# Reading the upper critical dimension from data near a Yang–Lee edge

Power counting assigns a power of momentum to each Feynman graph. From it follows the upper critical dimension $d_c$, below which fluctuations overtake mean-field theory. This tutorial derives the rule and then uses it backwards: five pairs of values for a model Ising magnet yield $d_c$, the order of the leading interaction and its strength, each with a standard error.

## 1. The model and the data

Describe the magnet in $d$ dimensions by a real field $\phi$, the coarse-grained magnetisation, with statistical weight $e^{-\mathcal S}$:

$$\mathcal S=\int \mathrm d^d\rho\,\left[\tfrac12(\nabla\phi)^2+W(\phi)-ih\phi\right].$$

The potential $W$ is even, and $r=W''(0)$ is positive, which puts the magnet above its mean-field Curie temperature. The applied field $ih$ is imaginary, so the mean magnetisation is imaginary too: $\langle\phi\rangle=i\psi$. The **Yang–Lee edge** is the value $h_c$ at which $\partial\psi/\partial h$ diverges as $h$ is raised from zero.

Write the inverse of the connected two-point function at wave number $k$ as $\Gamma(k)=\Gamma_0+Kk^2+\dots$, where $\Gamma_0=\partial h/\partial\psi$. The two observables are the correlation length $\xi$ and a measure $Q$ of the nonlinear response:

$$\xi^2=\frac{K}{\Gamma_0},\qquad Q=\frac{(\partial^2\psi/\partial h^2)^2}{(\partial\psi/\partial h)^3}=\frac{(\partial\Gamma_0/\partial\psi)^2}{\Gamma_0^3}.\tag{1}$$

Rescaling $\psi\to\lambda\psi$ and $h\to h/\lambda$ leaves $Q$ unchanged, so it does not depend on the unit of magnetisation. Because $h\psi$ is an inverse volume, $Q$ is a volume.

The values below are made for the exercise. They represent a calculation in $d=3$ at five fields approaching the edge, rounded to three figures. The unit of length is $\xi_0=r^{-1/2}$.

| Point $j$ | $\xi_j$ | $Q_j$ |
|---|---|---|
| 1 | 20.1 | 271 |
| 2 | 29.9 | 3090 |
| 3 | 45.1 | 3.39 × 10⁴ |
| 4 | 67.2 | 3.85 × 10⁵ |
| 5 | 99.6 | 3.83 × 10⁶ |

All errors are independent. The relative standard errors, rounding included, are $\sigma_\xi$ = 0.5 % and $\sigma_Q$ = 2 %.

**Problem.** Find the upper critical dimension, the order $n$ of the leading interaction at the edge and the modulus $g$ of its coupling.

## 2. Power counting

Take a theory with propagator $1/(k^2+m^2)$, $m>0$, a momentum cutoff $\Lambda$ and one interaction $g\phi^n/n!$ with integer $n\ge3$. A phase factor in the coupling does not affect the counting. A connected graph is called irreducible if it stays connected when any one internal line is cut. Consider an irreducible loop graph with $V\ge1$ vertices, $I$ internal lines and $E$ external legs, the legs carrying no propagators.

**Count the loops.** Each internal line carries a momentum, and each vertex imposes a conservation law. One combination of these laws constrains the external momenta alone, so the number of free loop momenta is

$$L=I-V+1.$$

**Count the line ends.** Each vertex offers $n$ ends. An internal line uses two and an external leg uses one:

$$nV=E+2I.$$

**Count the powers.** Scale all loop momenta by a common large factor. Each loop integral supplies $d$ powers. Since the graph is irreducible, every internal line carries loop momentum, so each propagator removes two powers. The **superficial degree of divergence** is therefore $D=dL-2I$. Eliminating $L$ and $I$ gives

$$D=d-\frac{E(d-2)}{2}+V\left[\frac{n(d-2)}{2}-d\right].\tag{2}$$

This region of integration contributes as $\Lambda^D$ for $D>0$ and as $\ln\Lambda$ for $D=0$.

By Weinberg's theorem, an irreducible loop graph with $m>0$ converges if $D<0$ for the graph and for each of its irreducible loop subgraphs. A primitive divergence, meaning one that occurs although all subgraphs converge, thus requires $D\ge0$.

The bracket in (2) equals $(n-2)(d-d_c)/2$, with

$$\boxed{d_c=\frac{2n}{n-2}}\tag{3}$$

Its sign separates three cases:

- For $d<d_c$, $D$ falls as vertices are added. At given $E$, finitely many graphs have $D\ge0$, and the theory is super-renormalisable.
- For $d=d_c$, $D=2(n-E)/(n-2)$ whatever $V$ is. Primitive divergences are confined to $E\le n$, and the theory is just renormalisable.
- For $d>d_c$, $D$ rises with $V$. Graphs with any number of legs diverge at high enough order, and the theory is non-renormalisable.

Since $nV-E$ must be even, $\phi^4$ theory has no graphs with odd $E$. Equation (2) then gives the following cases, where $E=0$ is the vacuum energy.

| Theory | $D$ | Irreducible loop graphs with $D\ge0$ |
|---|---|---|
| $\phi^4$ at $d=d_c=4$ | $4-E$ | $E=0,2,4$ |
| $\phi^3$ at $d=d_c=6$ | $6-2E$ | $E=0,1,2,3$ |
| $\phi^3$ at $d=3$ | $[3(2-V)-E]/2$ | $(E,V)=(1,1)$ and $(0,2)$ |

The same count governs long distances. With the cutoff removed and zero external momenta, a convergent graph is proportional to $g^Vm^D$ by dimensional analysis. In mean-field theory, which keeps no loops and is also called tree level, $m=1/\xi$. Two extra vertices at fixed $E$ therefore bring the dimensionless factor

$$x=g^2\,\xi^{(n-2)(d_c-d)}.\tag{4}$$

As $\xi\to\infty$, $x$ tends to zero for $d>d_c$ and grows without bound for $d<d_c$. In the second case the expansion about mean-field theory loses its small parameter, which makes $d_c$ the **upper critical dimension**.

## 3. The interaction at the edge

Take first the quartic potential $W=r\phi^2/2+u\phi^4/4!$ with $u>0$. At tree level the uniform saddle point $\phi=i\psi$ obeys

$$h=r\psi-\frac{u\psi^3}{6},\qquad \Gamma_0=r-\frac{u\psi^2}{2},\qquad K=1.$$

The edge lies where $\Gamma_0$ vanishes, at $\psi_c=\sqrt{2r/u}$ and $h_c=2r\psi_c/3$. Substituting $\phi=i\psi_c+\chi$ gives

$$W-ih\phi=\text{const}+i(h_c-h)\chi+\frac{ig}{3!}\chi^3+\frac{u}{4!}\chi^4,\qquad g^2=2ru.\tag{5}$$

The imaginary field has produced a cubic vertex with imaginary coupling. The dimensionless strength of the quartic vertex, $u\xi^{4-d}$, divided by the cubic factor $g^2\xi^{6-d}$, is $1/(2r\xi^2)$. This ratio vanishes at the edge.

Further terms in $W$ could cancel the cubic vertex, so we leave $n$ for the data to decide. Put $\eta=\psi_c-\psi$ and keep the leading vertex, of order $n$ and modulus $g$. At tree level,

$$h_c-h=\frac{g\,\eta^{n-1}}{(n-1)!},\qquad \Gamma_0=\frac{1}{\xi^2}=\frac{g\,\eta^{n-2}}{(n-2)!}.$$

Equation (1) gives $Q=(n-2)^2\xi^2/\eta^2$. Eliminating $\eta$ leaves

$$Q=(n-2)^2\left[\frac{g}{(n-2)!}\right]^{2/(n-2)}\xi^{\,d_c}.\tag{6}$$

**At tree level, the slope of $\ln Q$ against $\ln\xi$ is the upper critical dimension**, whatever the dimension of the sample. By (4), the ratio $w=Q/\xi^d$ is proportional to $x^{1/(n-2)}$, so the data also measure the expansion parameter.

## 4. First inversion: the dimension and the order

Let $\mu$ be the mean of the five $\ln\xi_j$, and define $t_j=\ln\xi_j-\mu$ and $S_t=\sum_jt_j^2$. The least-squares slope is

$$s=\frac{1}{S_t}\sum_jt_j\ln Q_j.$$

To carry the errors through, linearise about points lying on the fitted line. A horizontal displacement $\delta\ln\xi_j$ then acts like a vertical displacement $-s\,\delta\ln\xi_j$, so

$$\delta s=\frac{1}{S_t}\sum_jt_j\left(\delta\ln Q_j-s\,\delta\ln\xi_j\right).$$

Independent errors add in quadrature:

$$\sigma_s=\frac{\sigma}{\sqrt{S_t}},\qquad \sigma^2=\sigma_Q^2+s^2\sigma_\xi^2.\tag{7}$$

The data give $S_t$ = 1.61 and $\sigma$ = 3.6 %. Although $\xi$ is the more precise reading, it supplies the larger part of the error, since $s\sigma_\xi$ = 3.0 %. The tree-level estimate of $d_c$ is

$s$ = 5.968 ± 0.028.

Solving (3) for $n$ and differentiating gives

$$n=\frac{2s}{s-2},\qquad \sigma_n=\frac{4\sigma_s}{(s-2)^2},$$

so $n$ = 3.008 ± 0.007. This is within two standard errors of the integer $n=3$. Every integer $n\ge4$ has $d_c\le4$, at least 69 standard errors below the fitted slope. The data select **$n=3$ and $d_c=6$**.

The plot below shows the five pairs $(\xi_j,Q_j)$ on logarithmic axes, together with the tree-level law (6) for $n=3$, $4$ and $5$. Each line has its slope fixed at $d_c$ and only its amplitude fitted, so all three pass through the mean of the points in $\ln\xi$ and $\ln Q$. The data follow the line of slope 6, while the lines for the higher orders are far too shallow.

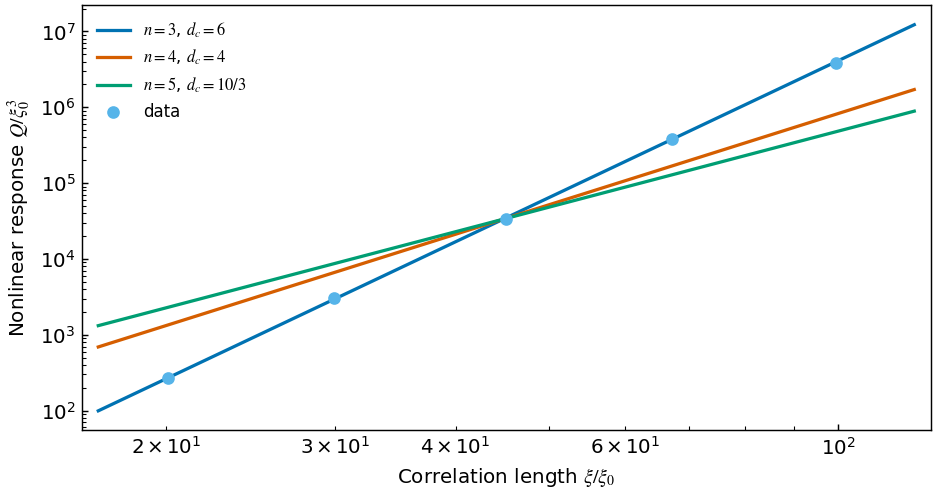

## 5. The first fluctuation correction

The sample has $d=3<d_c$, so $x=g^2\xi^3$ grows towards the edge and bends the line (6). We calculate this to first order in $x$, keeping the cubic vertex of (5) and dropping the quartic one.

Power counting has left two irreducible graphs with $D\ge0$. The vacuum graph has $D=0$, so its divergent part is proportional to $g^2\ln\Lambda$ and adds a constant to the free energy. The one-leg graph is proportional to

$$\int^{\Lambda}\frac{\mathrm d^3q}{(2\pi)^3}\frac{1}{q^2+m^2}\simeq\frac{\Lambda}{2\pi^2}-\frac{m}{4\pi}\qquad(\Lambda\gg m),$$

and its divergent part is a constant that shifts $h_c$. Neither graph can be part of an irreducible two-leg graph. At fixed $\psi$, the function $\Gamma(k)$ therefore stays finite when the cutoff is removed.

Expand about the mean magnetisation, so that $m^2=g\eta$. The one-loop graph has $E=V=2$, degree $D=-1$ and symmetry factor $1/2$:

$$\Gamma(k)=k^2+m^2-\tfrac12(ig)^2B(k).$$

Here $B$ is the Fourier transform of the square of the real-space propagator $e^{-m\rho}/(4\pi\rho)$:

$$B(k)=\frac{1}{4\pi}\int_0^\infty e^{-2m\rho}\,\frac{\sin k\rho}{k\rho}\,\mathrm d\rho=\frac{1}{8\pi m}-\frac{k^2}{96\pi m^3}+\dots$$

The leading term scales as $m^{-1}$, as $D=-1$ requires. Using $\partial/\partial\psi=-g\,\partial/\partial m^2$, we obtain

$$\Gamma_0=m^2+\frac{g^2}{16\pi m},\qquad K=1-\frac{g^2}{192\pi m^3},\qquad \frac{\partial\Gamma_0}{\partial\psi}=-g\left(1-\frac{g^2}{32\pi m^3}\right).$$

By (1), $Q=\xi^6(\partial\Gamma_0/\partial\psi)^2/K^3$. To first order we may replace $m$ by $1/\xi$ in the corrections, which gives

$$Q=g^2\xi^6\left(1-c\,g^2\xi^3\right),\qquad c=\frac{1}{16\pi}-\frac{3}{192\pi}=\frac{3}{64\pi}.\tag{8}$$

For the quartic potential, the tree-level effect of the dropped quartic vertex follows from Section 3. There $(\partial\Gamma_0/\partial\psi)^2=u^2\psi^2=g^2[1-1/(r\xi^2)]$, so $Q$ is lowered by at most 0.25 % over the data. This is less than a tenth of $\sigma$.

## 6. Second inversion: the coupling

To first order, $g^2\xi^3$ in the correction equals the measured ratio $w=Q/\xi^3$. Each point then supplies its own estimate of $\ln g^2$:

$$\ell_j=\ln\frac{Q_j}{\xi_j^6}+c\,w_j.$$

Differentiating, with the dependence of $w_j$ on both readings included, gives

$$\delta\ell_j=(1+cw_j)\,\delta\ln Q_j-(6+3cw_j)\,\delta\ln\xi_j,\tag{9}$$

$$\sigma_j^2=(1+cw_j)^2\sigma_Q^2+(6+3cw_j)^2\sigma_\xi^2.$$

| Point $j$ | $w_j$ | $cw_j$ (%) | $g_j=e^{\ell_j/2}$ | Error $\sigma_j/2$ (%) |
|---|---|---|---|---|
| 1 | 0.0334 | 0.050 | 0.00203 | 1.8 |
| 2 | 0.116 | 0.17 | 0.00208 | 1.8 |
| 3 | 0.370 | 0.55 | 0.00201 | 1.8 |
| 4 | 1.27 | 1.9 | 0.00206 | 1.8 |
| 5 | 3.88 | 5.8 | 0.00204 | 1.9 |

The mean $\bar\ell$ of the five estimates has the standard error $\sigma_\ell=\frac15\left(\sum_j\sigma_j^2\right)^{1/2}$ = 0.016. Hence $g=e^{\bar\ell/2}$ = 0.00204 in units of $\xi_0^{-3/2}$, with relative error $\sigma_\ell/2$ = 0.82 %. The residuals give $\sum_j(\ell_j-\bar\ell)^2/\sigma_j^2$ = 2.2 for five points and one fitted parameter.

**Recheck the slope.** The loop term lowers each $\ln Q_j$ by $cw_j$, so it lowered the slope of Section 4 by $c\sum_jt_jw_j/S_t$ = 0.033. This bias is larger than $\sigma_s$. Removing it gives 6.001 ± 0.029, the error now being $\left(\sum_jt_j^2\sigma_j^2\right)^{1/2}/S_t$. The corrected slope agrees with $d_c=6$ within one standard error.

**Fix the exponent before the amplitude.** With the slope left free, the intercept at $\ln\xi=0$ would have the error $\sigma\sqrt{1/5+\mu^2/S_t}$ = 0.11. That is 6.7 times $\sigma_\ell$, the error of the intercept $\bar\ell$ obtained with the slope fixed at $d_c=6$.

**Treat calibration separately.** A common factor in all $Q_j$ or all $\xi_j$ leaves $s$ unchanged, because the $t_j$ are unaffected and sum to zero. It does not average out of $g$. By (9), a common relative error $\epsilon$ in the lengths changes $\ln g$ by $-(3+\tfrac32c\bar w)\epsilon$, where $\bar w$ is the mean of the $w_j$. Lengths that are all 1 % too large lower $g$ by 3.0 %, which exceeds its statistical error.

## 7. The inferred model

Two further parameters follow from $g$. If the potential is the quartic one, the tree-level relation in (5) gives $u=g^2/(2r)$, with relative error $\sigma_\ell$. The crossover length $\xi_G$, defined as the length at which the correction in (8) would equal the leading term, is $(cg^2)^{-1/3}$, with relative error $\sigma_\ell/3$.

| Quantity | Inferred value | Standard error |
|---|---|---|
| Order $n$ | 3 | integer selected by the fit |
| $d_c$ from the corrected slope | 6.001 | 0.029 |
| $g\,\xi_0^{3/2}$ | 0.00204 | 0.82 % |
| $u\,\xi_0$ | 2.09 × 10⁻⁶ | 1.6 % |
| $\xi_G/\xi_0$ | 252 | 0.54 % |

These values belong to the model. They rest on a propagator quadratic in momentum, a single leading vertex (for the quartic potential, $\xi\gg\xi_0$), a cutoff $\Lambda\gg1/\xi$, an expansion to first order in $(\xi/\xi_G)^3$ and independent errors propagated linearly.